# Fin height from a small-angle X-ray rotation scan

A transmission scan of a line grating gives the pitch from the spacing of the diffraction orders, and the height from the intensity minima along each order. Here we infer both for an array of silicon fins and find the lowest order that resolves the height.

## Readings

The wafer is rotated about the line direction through $\pm\omega_{\max}$, with $\omega_{\max}$ = 30°, at a wavelength $\lambda$ = 0.071 nm. For each order $n$ the table lists $Q_n$, the magnitude of the scattering vector at the main maximum, and the stage readings $a_n^\pm$ of the first minimum on either side. The values were made for this exercise and rounded as data are.

| $n$ | $Q_n$ (nm⁻¹) | $a_n^-$ (°) | $a_n^+$ (°) |
|---|---|---|---|
| 1 | 0.209 | -26.2 | 27.0 |
| 2 | 0.419 | -13.6 | 14.4 |
| 3 | 0.628 | -9.0 | 10.0 |

The errors are independent, with standard deviations $\sigma_Q$ = 0.001 nm⁻¹ and $\sigma_a$ = 0.1°. The unknowns are the pitch $p$, the height $h$ and the stage offset $\omega_0$, defined by $a=\omega+\omega_0$, where $\omega$ is the angle from normal incidence.

## Model

We assume single scattering (the Born approximation) by identical, uniform, rectangular fins of width $w$ on a flat substrate. The lines run along $y$, repeat along $x$ and rise along $z$. Periodicity fixes $q_x=2\pi n/p$. For $n\ge1$ the amplitude is proportional to the Fourier transform of one cross-section:

$$A=wh\,\operatorname{sinc}\frac{q_xw}{2}\,\operatorname{sinc}\frac{q_zh}{2},\qquad \operatorname{sinc}u=\frac{\sin u}{u}.$$

We consider orders for which the first sinc is nonzero. The intensity $|A|^2$ then peaks at $q_z=0$, so $Q_n=2\pi n/p$. It vanishes at the nonzero multiples of $2\pi/h$, the fringe period.

Write the incident wave vector as $k(-\sin\omega,0,\cos\omega)$ with $k=2\pi/\lambda$, and the scattering vector, outgoing minus incident, as $\mathbf q=q(\cos\psi,0,\sin\psi)$. Elastic scattering requires $q^2=2kq\sin(\omega-\psi)$, so

$$q_z=q_x\tan(\omega-\theta),\qquad \sin\theta=\frac{q}{2k}.$$

## Which orders reach the fringes

Take the flat-Ewald limit $\theta\to0$ and $\omega_0=0$. Order $n$ then sweeps $|q_z|\le(2\pi n/p)\tan\omega_{\max}$. This interval is at least one period $2\pi/h$ long if and only if

$$n\ge n_{\rm span}=\frac{p}{2h\tan\omega_{\max}}.$$

At equality the scan ends at $q_z=\pm\pi/h$, where the intensity is still $4/\pi^2$ of its peak. It contains no minimum, because the central lobe is two periods wide. Reaching the first minima at $\pm2\pi/h$ requires

$$n\ge n_{\rm zero}=2n_{\rm span}=\frac{p}{h\tan\omega_{\max}}.$$

Since we read the height from the minima, we call it resolved by an order that meets this second condition.

## Inversion

**Pitch.** A least-squares fit of $Q_n=gn$ gives $g=\sum nQ_n/\sum n^2$ and $p=2\pi/g$.

**Height.** The two first minima of an order have the same $q$, hence the same $\theta_n$, and opposite directions $\psi=\pm\varphi_n$ with $\tan\varphi_n=p/(nh)$. Keeping the curvature of the Ewald sphere and the offset, their readings are

$$a_n^\pm=\omega_0+\theta_n\pm\varphi_n.$$

Both $\omega_0$ and $\theta_n$ cancel in the difference, so each order estimates the aspect ratio $r=h/p$ from angles alone:

$$\varphi_n=\frac{a_n^+-a_n^-}{2},\qquad r_n=\frac{1}{n\tan\varphi_n}.$$

**Offset.** We average $(a_n^++a_n^-)/2-\theta_n$ over the three orders, with $\sin\theta_n=Q_n/(2k\cos\varphi_n)$.

## How the errors carry through

We propagate to first order, with angles in radians. The slope $g$ is linear in the $Q_n$, so $\sigma_g=\sigma_Q/\sqrt{\sum n^2}$ and $\sigma_p/p=\sigma_g/g$.

Each half-difference $\varphi_n$ has the error $\sigma_a/\sqrt2$. Since $d\ln r_n/d\varphi_n=-2/\sin2\varphi_n$, the error $\sigma_n$ of $r_n$ obeys

$$\frac{\sigma_n}{r_n}=\frac{\sqrt2\,\sigma_a}{\sin2\varphi_n}=\frac{\sigma_a}{\sqrt2}\left(nr_n+\frac{1}{nr_n}\right).$$

The bracket grows with $n$ once $nr>1$. At fixed $\sigma_a$, higher orders are then less precise, because their minima lie closer together in angle.

The $r_n$ are independent, so we weight them by their inverse variances:

$$r=\sigma_r^2\sum_n\frac{r_n}{\sigma_n^2},\qquad \frac{1}{\sigma_r^2}=\sum_n\frac{1}{\sigma_n^2}.$$

The pitch error is common to all orders and enters once, in $h=rp$:

$$\left(\frac{\sigma_h}{h}\right)^2=\left(\frac{\sigma_r}{r}\right)^2+\left(\frac{\sigma_p}{p}\right)^2.$$

At fixed $\omega_{\max}$ both thresholds are proportional to $1/r$ and share its relative error. With the $\theta_n$ held fixed, the offset is an average of six readings and has the error $\sigma_a/\sqrt6$.

## Results

| $n$ | $\varphi_n$ (°) | $\theta_n$ (°) | $r_n$ | $\sigma_n$ |
|---|---|---|---|---|
| 1 | 26.60 | 0.08 | 1.997 | 0.006 |
| 2 | 14.00 | 0.14 | 2.005 | 0.011 |
| 3 | 9.50 | 0.21 | 1.992 | 0.015 |

The weighted mean is $r$ = 1.998 ± 0.005. The sum $\chi^2=\sum(r_n-r)^2/\sigma_n^2$ is 0.68 for two degrees of freedom, so the three orders agree within their errors. The model's parameters are

- $p$ = 30.01 ± 0.04 nm,
- $h$ = 59.97 ± 0.17 nm,
- $\omega_0$ = 0.29° ± 0.04°.

The thresholds are $n_{\rm span}$ = 0.433 ± 0.001 and $n_{\rm zero}$ = 0.867 ± 0.002. Both lie below 1, so **the first order already resolves the height**. It sweeps 2.31 fringe periods and carries 66% of the weight in $r$.

The plot below shows the relative intensity $\operatorname{sinc}^2(q_zh/2)$ of the three orders against the stage reading, for the fitted $p$ = 30.01 nm, $h$ = 59.97 nm and $\omega_0$ = 0.29°, with the readings $a_n^\pm$ marked at zero intensity. The first order reaches its two minima just inside the rotation range of ±30°. The higher orders have narrower central lobes, so their first minima lie closer together and further fringes enter the scan.

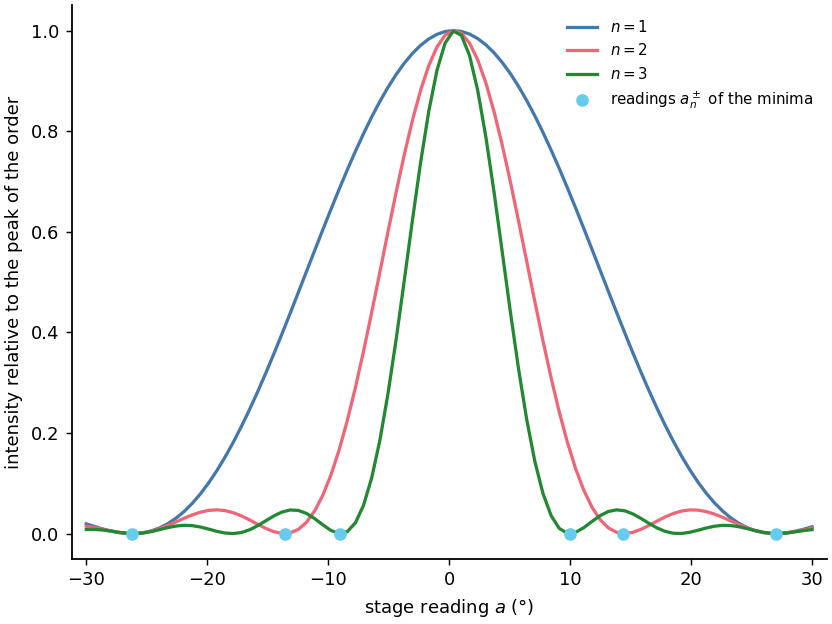

At this pitch and rotation range, in the flat-Ewald limit, the first order reaches its minima for heights down to $p/\tan\omega_{\max}$ = 52.0 nm. Lower fins need a higher order or a wider rotation.